\section*{Residual dissolved iron after linear cooling}

After phosphorus diffusion, a multicrystalline silicon wafer is cooled at a constant rate $\beta$ from $T_0$ to $T_e$. How does the iron left in solution respond to a change of cooling rate, sink density, activation energy or starting temperature?

\paragraph{Model.}
The sinks are dilute, pre-existing spherical precipitates of fixed radius $a$ and number density $N$, whose surfaces hold the iron at its solubility $C_{\mathrm{eq}}$. Transport to the phosphorus layer is left out. For quasi-stationary, diffusion-limited capture, the mean dissolved concentration obeys
\begin{equation}
\frac{dC}{dt}=-\frac{C-C_{\mathrm{eq}}}{\tau},\qquad
C_{\mathrm{eq}}=C_*e^{-E_s/kT},\qquad
\frac1\tau=4\pi aND_0e^{-E_m/kT},
\label{eq:model}
\end{equation}
starting from $C=C_{\mathrm{eq}}(T_0)$. Here $E_s$ is the solubility energy, $E_m$ the migration energy, $D_0$ the diffusivity prefactor and $k$ Boltzmann's constant. Write $r=E_s/E_m$ and $z=E_m/kT$, with end values $z_0$ and $z_e$.

\paragraph{Result.}
Define the freeze-out temperature by $\tau(T_f)=kT_f^2/(\beta E_m)$. With $x=E_m/kT_f$ this reads
\begin{equation}
x^2e^x=A\equiv\frac{4\pi aND_0E_m}{k\beta}.
\label{eq:freeze}
\end{equation}
In the limit of a narrow freeze-out range ($x\gg1$), a hot start ($x-z_0\gg1$) and a cold end ($z_e-x\gg1$), at fixed $r$, the residual is
\begin{equation}
C_{\mathrm{res}}=C_{\mathrm{eq}}(T_f)\,\Gamma(1+r).
\label{eq:result}
\end{equation}
The sensitivities $S_p=\partial\ln C_{\mathrm{res}}/\partial\ln p$, with the other parameters fixed and $\psi$ the digamma function, are
\begin{equation}
\begin{aligned}
S_\beta&=-S_N=\frac{rx}{x+2}, &
S_{E_m}&=r\left[\frac{x(x+1)}{x+2}-\psi(1+r)\right],\\
S_{T_0}&=0, &
S_{E_s}&=-r\,[x-\psi(1+r)].
\end{aligned}
\label{eq:sens}
\end{equation}

\paragraph{Prediction by reasoning.}
Faster cooling leaves less time for capture, so the iron freezes out at a higher temperature and solubility: the residual rises. More sinks shorten $\tau$ and lower it. A larger $E_m$ slows capture at every temperature and raises it. A larger $E_s$ lowers the solubility without moving $T_f$, so the residual falls. A hotter start is forgotten before freeze-out. Multiplying a parameter $p$ by $f$ multiplies the residual by $f^{S_p}$, to first order in $\ln f$.

\paragraph{Proof.}
Let $u$ be the integral of $dt/\tau$ over the remaining cooling time. Equation~\eqref{eq:model} gives $d[(C-C_{\mathrm{eq}})e^{-u}]=-e^{-u}\,dC_{\mathrm{eq}}$. Integrating from the equilibrated start, with $dt=E_m\,dz/(k\beta z^2)$, yields
\begin{equation}
\frac{C_{\mathrm{res}}}{C_{\mathrm{eq}}(T_f)}
=e^{-r(z_e-x)}+r\int_{z_0}^{z_e}e^{-r(z-x)-u(z)}\,dz,\qquad
u(z)=A\int_z^{z_e}\frac{e^{-s}}{s^2}\,ds.
\label{eq:full}
\end{equation}
In the stated limit the first term vanishes and, by Eq.~\eqref{eq:freeze}, $u\to e^{-(z-x)}$ at fixed $z-x$. The second term becomes $r\int_0^\infty u^{r-1}e^{-u}\,du=\Gamma(1+r)$, which proves Eq.~\eqref{eq:result}. Differentiating $\ln C_{\mathrm{res}}=\ln C_*-rx+\ln\Gamma(1+r)$, with $dx=x\,d\ln A/(x+2)$, gives Eq.~\eqref{eq:sens}.

\paragraph{Calculation.}
Take a model wafer with the assumed parameters $E_m=0.7$~eV, $E_s=2.8$~eV, $D_0=0.001\,\mathrm{cm^2/s}$, $C_*=10^{26}\,\mathrm{cm^{-3}}$, $a=20$~nm and $N=10^{9}\,\mathrm{cm^{-3}}$. It is cooled at $0.1$~K/s from $1150$~K to $300$~K. Then $x=9.94$, $T_f=817$~K and
\begin{equation}
S_\beta=3.33,\qquad S_{E_m}=30.4,\qquad S_{E_s}=-33.7.
\end{equation}
The limit~\eqref{eq:result} gives $C_{\mathrm{res}}=1.3 \times 10^{10}\,\mathrm{cm^{-3}}$; quadrature of Eq.~\eqref{eq:full}, which takes no limit, gives $9.0 \times 10^{9}\,\mathrm{cm^{-3}}$. Each change multiplies the model's residual by the factor listed.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $f^{S_p}$ & Eq.~\eqref{eq:result} & Eq.~\eqref{eq:full}\\
\hline
$\beta$ doubled & $10.1$ & $9.94$ & $9.73$\\
$N$ doubled & $0.0995$ & $0.0984$ & $0.100$\\
$E_m$ raised by $5$\,\% & $4.41$ & $4.29$ & $4.49$\\
$E_s$ raised by $5$\,\% & $0.193$ & $0.186$ & $0.177$\\
$T_0$ raised to $1200$~K & $1$ & $1$ & $1$\\
\hline
\end{tabular}
\end{center}

All signs agree with the reasoning. The limit formula overestimates the baseline residual by a factor of $1.47$, yet reproduces each response factor to within a tenth of its value. Since $\beta$ and $N$ enter Eq.~\eqref{eq:full} through $N/\beta$, halving the cooling rate has the same effect as doubling the sink density.

The residual climbs steeply with the cooling rate, and on logarithmic axes the limit~\eqref{eq:result} stays close to its tangent at the baseline, a power law with exponent $S_\beta=3.33$; here $N=10^{9}\,\mathrm{cm^{-3}}$ and the other parameters of the model wafer are held fixed. The three points, from quadrature of Eq.~\eqref{eq:full} at the baseline rate of 0.1~K/s and at half and twice that rate, lie below the limit by nearly the same factor, which therefore almost cancels in the response factors.

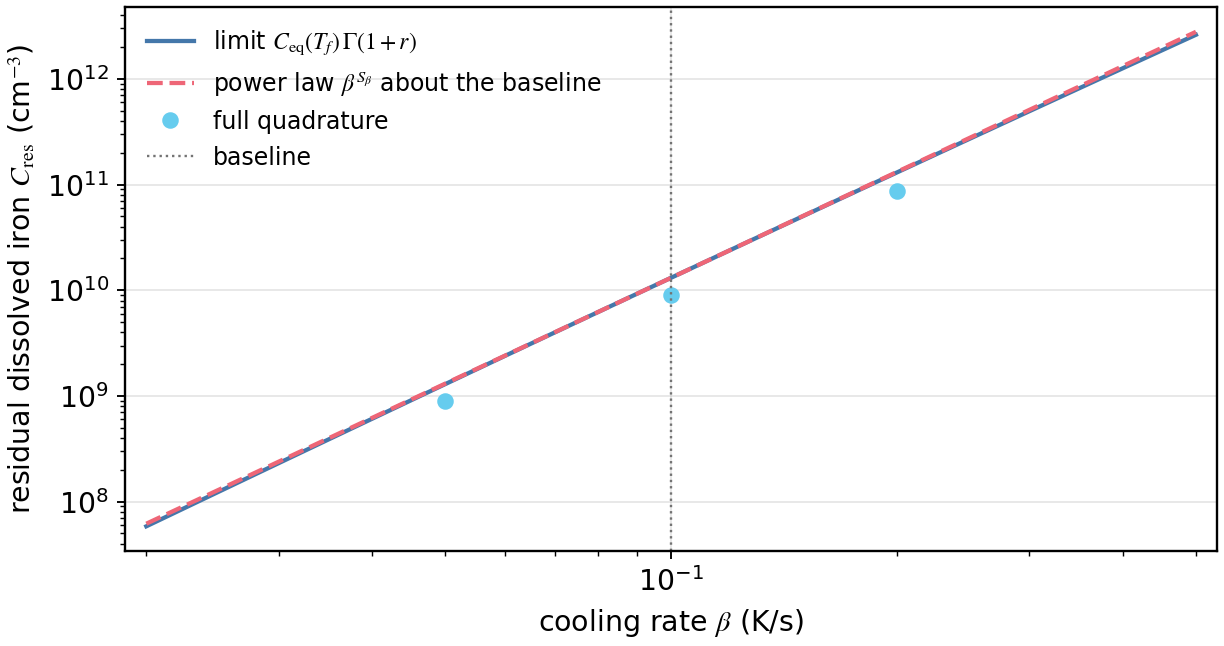

